# X-ray intensity just above a totally reflecting wafer: why $4(\theta/\theta_c)^2$, and what does it do to an Fe count?

**Question.** I look for traces of Fe on a Si wafer by fluorescence, with the W Lβ line at 9.67 keV as the exciting beam and a glancing angle $\theta$ below the critical angle $\theta_c$. The whole beam is reflected, so I expected twice the incident intensity at the surface. I have been told that the value there is $4(\theta/\theta_c)^2$ instead, and that fringes stand above the wafer. Where do the fringes and this surface value come from? And does my Fe count depend on whether the Fe lies flat on the surface or sits in a residue some tens of nanometres high?

---

**Answer.** Twice the incident intensity is the average over a fringe. The surface sits at a definite place in the fringe, set by the phase of the reflected wave. The seven problems below lead from two plane waves to the Fe count.

**Conventions and premises**

- The surface is the plane $z=0$, with vacuum at $z>0$ and the solid at $z<0$. Both half-spaces are uniform and the boundary is flat.
- The beam is one coherent plane wave of wavelength $\lambda$, with $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. The angle $\theta$ is measured from the surface.
- The electric field points along $y$, parallel to the surface and perpendicular to the plane of incidence $xz$.
- Intensity $I$ means the time average of the squared electric field, and $I_0$ is its value for the incident wave alone.
- The Fe is so dilute that it leaves the wave unchanged.

## Problem 1: two waves make fringes

The reflected amplitude is $r=\sqrt R\,e^{-i\varphi}$ times the incident one. Find $I(z)/I_0$ in the vacuum and the fringe period.

**Solution.** Write $q=k\sin\theta$ for the vertical and $k_x=k\cos\theta$ for the horizontal wave number. The incident wave travels down and the reflected wave travels up, so

$$E_y\propto e^{ik_xx}\left(e^{-iqz}+\sqrt R\,e^{-i\varphi}e^{iqz}\right).$$

The factor $e^{ik_xx}$ has modulus 1, and the intensity does not depend on $x$. The squared modulus of the bracket has the two squares $1$ and $R$, plus a cross term:

$$\sqrt R\left(e^{i(2qz-\varphi)}+e^{-i(2qz-\varphi)}\right)=2\sqrt R\cos(2qz-\varphi).$$

With $2q=4\pi\sin\theta/\lambda$ this gives

$$\boxed{\frac{I(z)}{I_0}=1+R+2\sqrt R\,\cos\!\left(\frac{4\pi z\sin\theta}{\lambda}-\varphi\right)}$$

The cosine repeats when $2qz$ grows by $2\pi$, so the period is

$$D=\frac{\pi}{q}=\frac{\lambda}{2\sin\theta}.$$

The average over one period is $1+R$, which becomes 2 for $R=1$. The value at $z=0$ is $1+R+2\sqrt R\cos\varphi$, so the phase $\varphi$ is needed next.

## Problem 2: the reflected amplitude

The solid is non-magnetic and does not absorb. Its refractive index is $n=1-\delta$ with $0<\delta<1$, and the critical angle is defined by $\cos\theta_c=n$. Find $r$ for $0<\theta<\theta_c$.

**Solution.** The horizontal wave number $k_x$ is the same on both sides of the boundary. In the solid the square of the vertical wave number is therefore

$$n^2k^2-k_x^2=k^2(\cos^2\theta_c-\cos^2\theta)=-k^2(\sin^2\theta_c-\sin^2\theta).$$

It is negative below $\theta_c$. The field in the solid is thus a combination of $e^{\kappa z}$ and $e^{-\kappa z}$, with

$$\kappa=k\sqrt{\sin^2\theta_c-\sin^2\theta}.$$

The field must stay bounded for $z\to-\infty$, which leaves $t\,e^{\kappa z}$.

At $z=0$ the tangential electric and magnetic fields are continuous. For a field along $y$ and a non-magnetic solid, this means that $E_y$ and $\partial E_y/\partial z$ are continuous:

$$1+r=t,\qquad -iq(1-r)=\kappa t.$$

Elimination of $t$ gives $r(iq-\kappa)=iq+\kappa$. Multiplying both sides by $-i$ leads to

$$r=\frac{q-i\kappa}{q+i\kappa},\qquad t=\frac{2q}{q+i\kappa}.$$

Numerator and denominator of $r$ are complex conjugates, so $R=|r|^2=1$. The reflection is total, and what remains to be found is a phase.

## Problem 3: the phase and the surface value

Express $\varphi$ and $I(0)/I_0$ by the angle.

**Solution.** Let $x=\sin\theta/\sin\theta_c$, which lies between 0 and 1. Then

$$q=k\sin\theta_c\,x,\qquad \kappa=k\sin\theta_c\sqrt{1-x^2},\qquad q^2+\kappa^2=k^2\sin^2\theta_c.$$

Multiply numerator and denominator of $r$ by $q-i\kappa$:

$$r=\frac{(q-i\kappa)^2}{q^2+\kappa^2}=\left(x-i\sqrt{1-x^2}\right)^2=e^{-2i\arccos x}.$$

Comparison with $r=e^{-i\varphi}$ gives

$$\varphi=2\arccos x,\qquad \cos\varphi=2x^2-1.$$

The result of Problem 1 with $R=1$ and $z=0$ becomes

$$\boxed{\frac{I(0)}{I_0}=2+2\cos\varphi=4x^2=4\,\frac{\sin^2\theta}{\sin^2\theta_c}}$$

The field on the solid's side gives the same value, since $|t|^2=4q^2/(q^2+\kappa^2)=4x^2$.

**Small angles.** The function $\sin\theta/\theta$ falls as $\theta$ grows from 0 to $\pi/2$, and it stays below 1. Hence

$$1\le\frac{x}{\theta/\theta_c}\le\frac{\theta_c}{\sin\theta_c}.$$

When $\theta_c$ is small, both bounds are close to 1, and

$$\cos\varphi\simeq2\left(\frac{\theta}{\theta_c}\right)^2-1,\qquad \frac{I(0)}{I_0}\simeq4\left(\frac{\theta}{\theta_c}\right)^2.$$

**The sign of $\varphi$.** The cosine alone would allow $\varphi$ or $-\varphi$. The slope of the intensity decides between them. In the solid $I/I_0=4x^2e^{2\kappa z}$, which rises towards the surface with slope $8x^2\kappa$ at $z=0$. In the vacuum the slope at $z=0$ is

$$4q\sin\varphi=8qx\sqrt{1-x^2}=8x^2\kappa.$$

The two agree for the positive sign, so the intensity keeps rising as one leaves the surface upwards.

## Problem 4: the first bright and dark planes

Where is the first maximum above the surface, and where is the first zero? Up to which height does an atom receive more than it would at the surface?

**Solution.** With $R=1$ and $\varphi=2\arccos x$ the profile in the vacuum is

$$\frac{I(z)}{I_0}=2+2\cos(2qz-\varphi)=4\cos^2(qz-\arccos x).$$

At $z=0$ the argument is $-\arccos x$, which lies between $-\pi/2$ and 0. It grows with $z$ and reaches zero at the first maximum:

$$z_a=\frac{\arccos x}{q}=\frac{\varphi}{2\pi}\,D.$$

The intensity there is $4I_0$. The first zero follows half a period higher, at $z_n=z_a+D/2$.

The profile is symmetric about $z_a$, so $I(2z_a)=I(0)$, and between $0$ and $2z_a$ the intensity exceeds the surface value.

Two limits follow:

- For $\theta\to\theta_c$ the phase goes to 0. The bright plane moves down to the surface, and the surface value goes to 4.
- For $\theta\to0$ the phase goes to $\pi$. The surface value goes to zero, while $D$ and $z_a$ grow without bound.

## Problem 5: atoms spread over a height

Fe atoms are spread evenly from $z=0$ to $z=h$. Each atom gives a fluorescence signal proportional to the intensity at its place, and all heights are detected equally well. By which factor $G$ does their signal exceed that of the same number of atoms at $z=0$?

**Solution.** The signal per atom is proportional to the mean intensity over the height, in units of $I_0$:

$$M(h)=\frac1h\int_0^h\left[2+2\cos(2qz-\varphi)\right]dz
=2+\frac{\sin(2qh-\varphi)+\sin\varphi}{qh}.$$

Atoms at the surface receive $S=4x^2$, so

$$\boxed{G=\frac{M(h)}{4x^2}}$$

For $h\to0$ the fraction in $M$ tends to $2\cos\varphi$. Then $M\to4x^2$ and $G\to1$, as it must be for a flat deposit.

For a height of $m$ whole periods, $2qh=2\pi m$ and the two sines cancel. Then $M=2$ and $G=1/(2x^2)$. This is the factor of two that the question expected, and it belongs to atoms spread over whole fringes.

For $h\le2z_a$, Problem 4 gives $G>1$ without any integral.

## Problem 6: Fe on a wafer under W Lβ

The photon energy is 9.67 keV. Treat the wafer as a model substrate with an assumed index decrement $\delta$ of 5 × 10⁻⁶; the numbers below belong to this model. Compare Fe at $z=0$ with Fe in an even residue of height 20 nm, at glancing angles of 0.5, 0.7 and 0.9 times $\theta_c$.

**Solution.** The wavelength is $\lambda=hc/E$, where $h$ is here Planck's constant and $E$ the photon energy. It comes to 0.1282 nm. From $\cos\theta_c=1-\delta$ follows

$$\sin\theta_c=\sqrt{2\delta-\delta^2},$$

and $\theta_c$ is 3.16 mrad. By the bounds of Problem 3, the small-angle form of the surface value is off by a relative amount of at most 3.3 × 10⁻⁶.

The formulas of Problems 1 to 5 then give:

| $\theta/\theta_c$ | $\theta$ (mrad) | $\varphi$ (degrees) | period $D$ (nm) | first maximum $z_a$ (nm) | surface $S$ | residue $M$ | $G=M/S$ |
|---|---|---|---|---|---|---|---|
| 0.5 | 1.58 | 120 | 40.5 | 13.5 | 1.00 | 3.10 | 3.10 |
| 0.7 | 2.21 | 91.1 | 29.0 | 7.33 | 1.96 | 2.64 | 1.35 |
| 0.9 | 2.85 | 51.7 | 22.5 | 3.23 | 3.24 | 1.92 | 0.594 |

At the smallest angle the residue ends below $2z_a$, so all of its atoms above the surface receive more than surface atoms do, and $G$ exceeds 1. At the largest angle the first zero lies at 14.5 nm, inside the residue, and $G$ is below 1.

The first maximum moves down towards the surface as the glancing angle grows from 0.5 to 0.9 times $\theta_c$. The curves give $I(z)/I_0$ in the vacuum above the model wafer for the three angles of the table, with the photon energy fixed at 9.67 keV and $\delta$ at 5 × 10⁻⁶; the vertical line marks the top of the residue at 20 nm. Between the surface and this line, the curve for the smallest angle stays above its value at $z=0$, while the curve for the largest angle passes through zero.

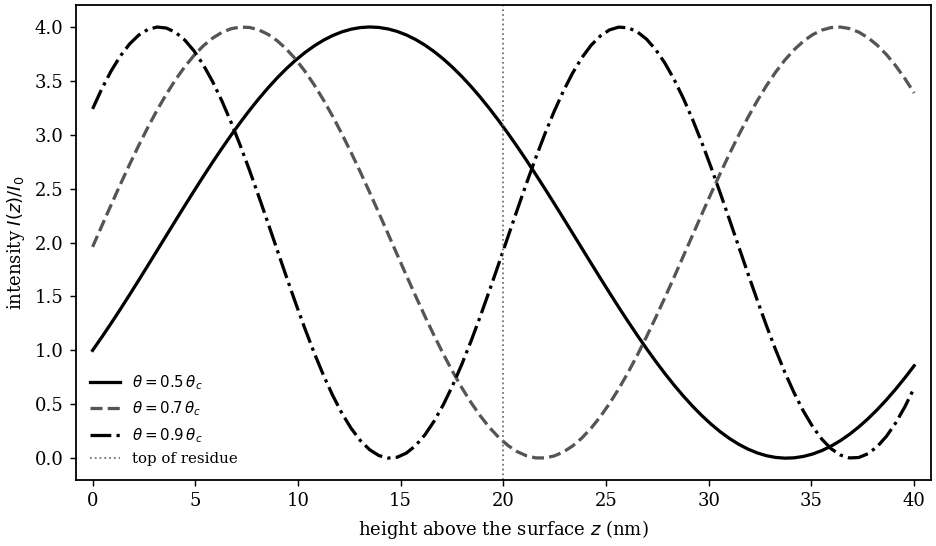

The same Fe atoms can therefore be overcounted or undercounted, depending on the angle, when the calibration was made with atoms at the surface.

## Problem 7: correcting the count with two angles

The wafer of Problem 6 carries Fe of both kinds: a share $w$ in the residue and a share $1-w$ at $z=0$. Two made-up readings are given:

- At 0.5 $\theta_c$, a calibration with surface atoms reports 10¹⁰ Fe atoms per cm².
- The signal at 0.9 $\theta_c$ is 1.5 times the signal at 0.5 $\theta_c$.

The incident intensity $I_0$, the illuminated Fe and the detection efficiency are the same at both angles. Find $w$ and the true areal density $N$.

**Solution.** Let the subscripts 1 and 3 mark the first and third rows of the table. The signal at either angle is proportional to $N[(1-w)S+wM]$, with the same constant. The signal ratio $\rho$ is then

$$\rho=\frac{(1-w)S_3+wM_3}{(1-w)S_1+wM_1}.$$

Multiply by the denominator and collect the terms with $w$:

$$w=\frac{S_3-\rho S_1}{(S_3-M_3)+\rho\,(M_1-S_1)}.$$

The share in the residue is 0.389. For comparison, Fe entirely at the surface would give a ratio of 3.24, and Fe entirely in the residue would give 0.620. At 0.9 $\theta_c$ the signal of surface Fe is higher than at 0.5 $\theta_c$, and that of residue Fe is lower.

The calibration divides the signal at the first angle by that of surface atoms. It reports

$$N_{\text{read}}=N\left[(1-w)+wG_1\right],\qquad\text{so}\qquad N=\frac{N_{\text{read}}}{1+w(G_1-1)}.$$

The true density in the model is 5.50 × 10⁹ Fe atoms per cm², below the reported value.

**So, to your question:** the surface value is $4(\theta/\theta_c)^2$ because the totally reflected wave returns with the phase $2\arccos(\theta/\theta_c)$ at small angles. The count does depend on where the Fe sits. With the residue height known, a second angle supplies the share in the residue, and with it the correction.